Dear colleague,

The proton ENDOR (electron–nuclear double resonance) frequencies of $\mathrm{Mn(H_2O)_6^{2+}}$ in frozen solution fix the three principal values of a hyperfine tensor. From these I will infer the contact coupling, the Mn–H distance and the spin population on the oxygen atoms, and follow the errors of the readings into each. The readings are made for the exercise, and the inferred parameters are those of the model defined below.

## From readings to principal values

I model the ion as a spin $S=5/2$ with the isotropic free-electron factor $g_e>0$, without zero-field splitting and without coupling to the manganese nucleus. All protons ($I=1/2$) have the same principal values, and the complexes are randomly oriented. The magnetic moments are $\boldsymbol\mu_S=-g_e\mu_B\mathbf S$ and $\boldsymbol\mu_I=g_N\mu_N\mathbf I$. With the field $B$ along $z$ and the hyperfine tensor $\mathsf A$ in frequency units,

$$\frac Hh=\nu_eS_z-\nu_LI_z+\mathbf S\cdot\mathsf A\cdot\mathbf I,\qquad \nu_e=\frac{g_e\mu_BB}{h},\qquad \nu_L=\frac{g_N\mu_NB}{h}.$$

I take $\nu_e$ to be far above the hyperfine couplings and keep the part of the coupling that contains $S_z$. In the manifold $S_z=m$ the proton then has the Hamiltonian $h\,\mathbf I\cdot(m\mathsf A-\nu_L)\mathbf e$, where $\mathbf e$ is the unit vector along the field. Its transition frequency obeys

$$\nu_m^2=\sum_{i=1}^3e_i^2\,(\nu_L-mA_i)^2,$$

with $e_i$ the components along the principal axes and $A_1\le A_2\le A_3$. This quadratic form is stationary on the principal axes. For $\nu_L>|mA_i|$ the powder pattern of each manifold therefore has its two edges and its saddle-point singularity at

$$\nu_{mi}=\nu_L-mA_i.\tag{1}$$

Take the following as your readings at $B$ = 3.400 T, with the assignments to $m$ and $i$ given. Each has an independent standard error $\sigma$ = 0.02 MHz, and I treat $B$ as free of error.

| $m$ | $\nu_{m1}$ (MHz) | $\nu_{m2}$ (MHz) | $\nu_{m3}$ (MHz) |
|---|---|---|---|
| $-3/2$ | 140.29 | 140.89 | 156.73 |
| $-1/2$ | 143.25 | 143.49 | 148.72 |
| $+1/2$ | 146.28 | 146.03 | 140.79 |
| $+3/2$ | 149.24 | 148.64 | 132.81 |

Because $\sum m=0$ and $\sum m^2=5$, the least-squares solution of (1) is

$$\nu_L=\frac1{12}\sum_{m,i}\nu_{mi},\qquad A_i=-\frac15\sum_m m\,\nu_{mi}.\tag{2}$$

The standard errors are $\sigma/\sqrt{12}$ for $\nu_L$ and $\sigma_A=\sigma/\sqrt5$ = 0.0089 MHz for each $A_i$. The four estimates are uncorrelated: the $A_i$ come from different columns, and $\sum m=0$ removes their covariance with $\nu_L$.

The table gives $\nu_L$ = 144.763 MHz, $A_1$ = -2.988 MHz, $A_2$ = -2.579 MHz and $A_3$ = 7.969 MHz, with $\chi^2$ = 7.3 for 8 degrees of freedom. These values and $\nu_e$ = 95.3 GHz satisfy both conditions used for (1). The intercept also supplies the nuclear factor, $g_N=h\nu_L/\mu_NB$ = 5.586.

## The dipolar tensor

Two moments separated by $r$ along the unit vector $\mathbf n$ have the energy

$$E=\frac{\mu_0}{4\pi r^3}\left[\boldsymbol\mu_S\cdot\boldsymbol\mu_I-3(\boldsymbol\mu_S\cdot\mathbf n)(\boldsymbol\mu_I\cdot\mathbf n)\right].$$

Let site $k$, at distance $r_k$ from the proton in the direction $\mathbf n_k$, carry the spin $\rho_k\mathbf S$. The populations are thus normalised to $\sum_k\rho_k=1$, whatever the number of unpaired electrons. The minus sign in $\boldsymbol\mu_S$ reverses the bracket, and the sum over sites is $h\,\mathbf S\cdot\mathsf T\cdot\mathbf I$ with

$$T_{ij}=C\sum_k\rho_k\frac{3n_{ki}n_{kj}-\delta_{ij}}{r_k^3},\qquad C=\frac{\mu_0}{4\pi}\frac{g_e\mu_Bg_N\mu_N}{h}.\tag{3}$$

Your $g_N$ gives $C$ = 79.1 MHz Å³, with the same relative error as $\nu_L$, namely 4.0 × 10⁻⁵. I write $\mathsf A=a\mathsf 1+\mathsf T$ and leave the contact coupling $a$ as a free parameter. Since $\mathsf T$ is traceless, $a=(A_1+A_2+A_3)/3$, with standard error $\sigma_A/\sqrt3$.

For an extended spin density $\rho(\mathbf x)$ of unit integral, define

$$\Phi(\mathbf r)=\int\frac{\rho(\mathbf x)\,d^3x}{|\mathbf r-\mathbf x|},$$

where $\mathbf r$ is the position of the proton. Away from the origin $\partial_i\partial_j(1/r)=(3n_in_j-\delta_{ij})/r^3$, and the delta function at the origin is isotropic, so taking the traceless part removes it. Hence

$$T_{ij}=C\left(\partial_i\partial_j-\tfrac13\delta_{ij}\nabla^2\right)\Phi.$$

For a spherical cloud Gauss's law gives $\Phi'=-Q(r)/r^2$, with $Q(r)$ the fraction of the spin inside the radius $r$. The radial second derivative is $2Q/r^3-4\pi\rho$, the two transverse ones are $-Q/r^3$, and the Laplacian is $-4\pi\rho$. The principal values of $\mathsf T$ are then $(-t,-t,2t)$, with

$$t=C\left[\frac{Q(r)}{r^3}-\frac{4\pi}{3}\rho(r)\right].\tag{4}$$

A spherical cloud that ends short of the proton has $Q=1$ and $\rho(r)=0$, and acts as a point.

For a cloud of any shape lying wholly within the radius $r$, the Legendre expansion is $\Phi=\sum_\ell\langle x^\ell P_\ell(\cos\theta)\rangle/r^{\ell+1}$. Here $\theta$ is measured from $\mathbf n=\mathbf r/r$, and the brackets denote averages over $\rho$. With the origin at the centroid of the spin the term $\ell=1$ vanishes, and two radial derivatives give

$$T_{nn}=\frac{C}{r^3}\sum_\ell(\ell+1)(\ell+2)\frac{\langle x^\ell P_\ell\rangle}{r^\ell}=\frac{2C}{r^3}\left[1+\frac{6\langle x^2P_2\rangle}{r^2}+\dots\right].\tag{5}$$

For $\rho\ge0$ the quadrupole correction in the bracket is at most $6\langle x^2\rangle/r^2$ in magnitude. A cloud of full octahedral symmetry has isotropic second moments and no odd moments, so its corrections start at $\ell=4$.

## First inversion: all spin on the metal

With a single point population the principal values are $(a-t,\,a-t,\,a+2t)$, and $t=C/r^3$. The least-squares value of $t$ and the distance formula are

$$t=\frac{2A_3-A_1-A_2}{6},\qquad r_0=\left(\frac Ct\right)^{1/3}.\tag{6}$$

Adding the three variances gives $\sigma_t=\sigma_A/\sqrt6$. At fixed $C$ the cube root divides the relative error by three, so the error of $r_0$ is $r_0\sigma_t/3t$. Your readings yield $t$ = 3.584 MHz and $r_0$ = 2.8046 ± 0.0010 Å.

This model also requires $A_1=A_2$. The readings give $A_2-A_1$ = 0.409 ± 0.013 MHz, which is 32 standard errors from zero. By (4), a spherical cloud on the metal cannot produce this splitting, whatever its size. I therefore put some spin on the ligands.

## Second inversion: spin on the oxygens

Let six oxygens form a regular octahedron at distance $d$ from the metal. Each carries a point population $p$, which leaves $1-6p$ on the metal. I take as a premise that both populations are positive, $0<p<1/6$. I assume an O–H length $b$ = 1.0 Å and a Mn–O–H angle $\beta$ = 125°, with assumed independent standard uncertainties of 0.05 Å and 5°.

Call the Mn–H distance $r$, the angle of the Mn–O–H triangle at the metal $\alpha$, and the angle at the proton $\gamma$. The sine rule gives

$$\sin\alpha=\frac{b\sin\beta}{r},\qquad\gamma=\pi-\beta-\alpha,\qquad d=\frac{r\sin\gamma}{\sin\beta}.\tag{7}$$

For the moment I keep two terms of (3), those of the metal and of the proton's own oxygen; the other five oxygens are restored below. With $t_M=C(1-6p)/r^3$, $t_O=Cp/b^3$ and $s=t_M+t_O$,

$$\mathsf A=(a-s)\mathsf 1+3\left(t_M\,\mathbf n_M\mathbf n_M^{\mathsf T}+t_O\,\mathbf n_O\mathbf n_O^{\mathsf T}\right).$$

The second term annihilates the normal to the triangle. Within the plane of the triangle it has trace $3s$ and determinant $9t_Mt_O\sin^2\gamma$, so for $0<p<1/6$ its two eigenvalues there are positive. The normal thus belongs to $A_1=a-s$, and the two eigenvalues are $u=A_2-A_1$ and $v=A_3-A_1$. Their sum and product give

$$s=t_M+t_O=\frac{u+v}{3},\qquad w\equiv t_Mt_O\sin^2\gamma=\frac{uv}{9}.\tag{8}$$

The readings fix $s$ = 3.789 MHz and $w$ = 0.498 MHz². The first relation in (8) is linear in $p$. Solving it and inserting the result in the second leaves one equation for $r$:

$$p(r)=\frac{s/C-r^{-3}}{b^{-3}-6r^{-3}},\qquad \frac{C^2\,p(r)\,[1-6p(r)]\sin^2\gamma(r)}{r^3b^3}=w.\tag{9}$$

One root is $r$ = 2.825 Å, with $p$ = 0.485 % and $d$ = 2.13 Å. It has $t_M$ = 3.405 MHz, $t_O$ = 0.383 MHz and $\gamma$ = 38.1°.

A second root, with $t_O>t_M$, lies at $r$ = 6.04 Å and $d$ = 5.42 Å. Both roots give the same principal values, so your readings cannot separate them. I keep the first, on the premise that a coordinated oxygen lies within an assumed 3 Å of the metal.

## How the errors carry through

I work to first order in all deviations. With $q=6p/(1-6p)$, the definitions of $t_M$ and $t_O$ and the triangle (7) give

$$\frac{\delta t_M}{t_M}=\frac{\delta C}{C}-3\frac{\delta r}{r}-q\frac{\delta p}{p},\qquad\frac{\delta t_O}{t_O}=\frac{\delta C}{C}-3\frac{\delta b}{b}+\frac{\delta p}{p},$$

$$\delta\gamma=-\delta\beta-\tan\alpha\left(\frac{\delta b}{b}+\cot\beta\,\delta\beta-\frac{\delta r}{r}\right).$$

Insert these in $\delta s=\delta t_M+\delta t_O$ and in $\delta w/w=\delta t_M/t_M+\delta t_O/t_O+2\cot\gamma\,\delta\gamma$, and express $\delta s$ and $\delta w$ through the column $\delta\mathbf A=(\delta A_1,\delta A_2,\delta A_3)^{\mathsf T}$ by (8). With $\kappa=2\tan\alpha\cot\gamma$ the result is

$$\mathsf J\begin{pmatrix}\delta r/r\\ \delta p/p\end{pmatrix}=\mathsf G\,\delta\mathbf A+\begin{pmatrix}3t_O\\3+\kappa\end{pmatrix}\frac{\delta b}{b}+\begin{pmatrix}0\\2\cot\gamma+\kappa\cot\beta\end{pmatrix}\delta\beta-\begin{pmatrix}s\\2\end{pmatrix}\frac{\delta C}{C},\tag{10}$$

where

$$\mathsf J=\begin{pmatrix}-3t_M&t_O-qt_M\\ \kappa-3&1-q\end{pmatrix},\qquad \mathsf G=\begin{pmatrix}-2/3&1/3&1/3\\-1/u-1/v&1/u&1/v\end{pmatrix}.$$

Put $\mathsf K=\mathsf J^{-1}\mathsf G$. Since the $A_i$ are uncorrelated and have equal variances, they contribute to $(\delta r/r,\,\delta p/p)$ the covariance matrix

$$\mathsf V=\sigma_A^2\,\mathsf K\mathsf K^{\mathsf T}.\tag{11}$$

Its off-diagonal element corresponds to a correlation coefficient of 0.64 between $r$ and $p$. Each row of $\mathsf G$ sums to zero, so a common shift of the three $A_i$ changes neither $r$ nor $p$, and the error of $a$ is uncorrelated with theirs.

In the following budget the first row holds the standard errors from (11). The next three hold the signed shifts from (10) when the quantity named rises by one standard uncertainty. The four sources are independent and add in quadrature.

| Source | $\delta r$ (Å) | $\delta p/p$ (%) |
|---|---|---|
| principal values $A_i$ | 0.0013 | 3.3 |
| constant $C$ | 3.8 × 10⁻⁵ | −0.0052 |
| O–H length $b$ | −8.3 × 10⁻⁴ | 19 |
| angle $\beta$ | 0.015 | 19 |
| total | 0.015 | 28 |

The assumed angle accounts for 99 % of the variance of $r$. Halving its uncertainty would thus improve the distance more than removing the reading errors altogether. For $p$, the assumed length and the assumed angle each contribute more than the readings do.

## The remote oxygens and the size of the metal cloud

To restore the five remote oxygens I place the proton in a plane that contains the metal and four oxygens. Evaluating all seven terms of (3) at the root of (9) and diagonalising changes $A_1$, $A_2$ and $A_3$ by -0.022, -0.015 and 0.037 MHz. Call this column $\Delta\mathbf A$.

The two-centre model should be fitted to the principal values less $\Delta\mathbf A$, so (10) gives the relative corrections $-\mathsf K\,\Delta\mathbf A$. They change $r$ by 0.0045 Å and $p$ by −2.0 % of its value. At the corrected parameters the seven-term sum reproduces each $A_i$ to better than $\sigma_A/4$.

To test the point treatment of the metal, take a spherical model density $\rho\propto x^4e^{-x/\lambda}$ with an assumed $\lambda$ = 0.1 Å. Its normalised radial distribution is $4\pi x^2\rho=x^6e^{-x/\lambda}/(6!\,\lambda^7)$, with mean radius $7\lambda$. By (4), $t_M$ is multiplied by $1-\varepsilon$, where

$$\varepsilon=\frac{\Gamma(7,y)}{6!}+\frac{y^7e^{-y}}{3\cdot6!},\qquad y=\frac r\lambda,$$

and $\Gamma(7,y)$ is the upper incomplete gamma function. The first term, the spin lying beyond the proton, is 4.6 × 10⁻⁷. The second, the local term, is 3.5 × 10⁻⁶. Their sum is smaller than the relative error of $C$, and I leave it out.

## What your readings give

With the remote oxygens included and the uncertainties taken from the budget above, the parameters are

- contact coupling: $a$ = 0.801 ± 0.005 MHz;
- Mn–H distance: $r$ = 2.829 ± 0.015 Å;
- population on each oxygen: $p$ = (0.48 ± 0.13) %.

The value of $a$ rests on the high-field spin Hamiltonian and the given assignment, and is independent of the geometry. The values of $r$ and $p$ rest in addition on the octahedral arrangement, the premise $0<p<1/6$, the assumed $b$ and $\beta$, the choice of the root with $d$ below 3 Å, the plane chosen for the proton, and point populations $1-6p$ at the metal nucleus and $p$ at each oxygen nucleus. Under these premises the one-centre formula (6) underestimates the distance by 0.025 Å, which is 26 times the standard error that your readings alone assign to $r_0$.

The plot below shows the distance inferred from your readings against the assumed angle $\beta$ at fixed $b$ = 1.0 Å, both from (9) and with the correction for the remote oxygens; the vertical lines lie one standard uncertainty, $\sigma_\beta$ = 5°, on either side of 125°. Between these lines $r$ stays above the one-centre value $r_0$, but moves with the angle by much more than the remote oxygens shift it. At the smallest angles shown $r$ falls below $r_0$, so even the sign of the difference rests on the assumed geometry.

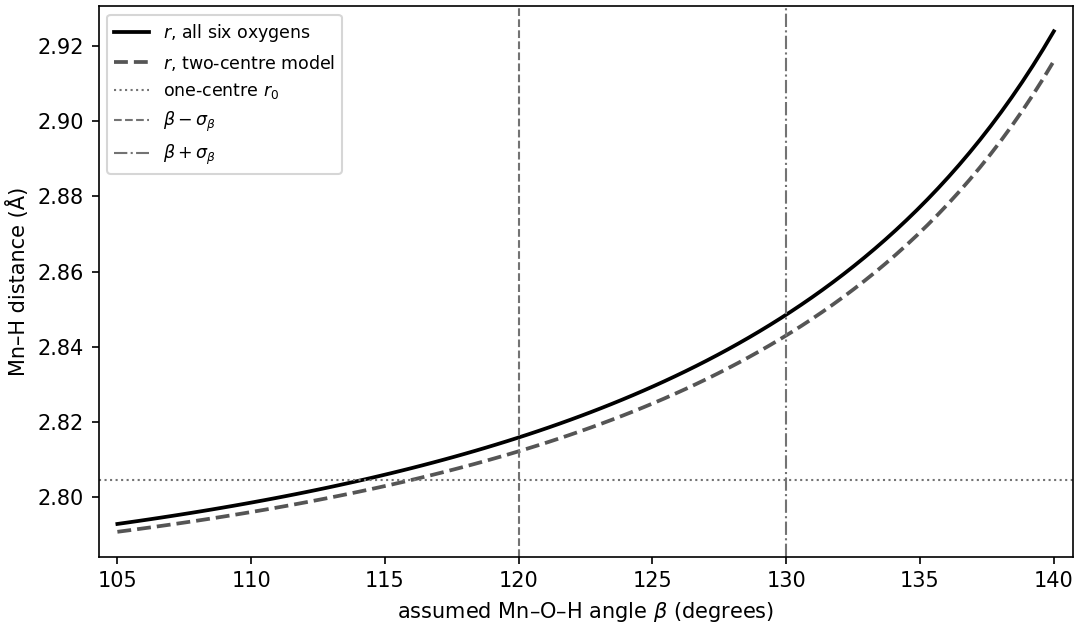

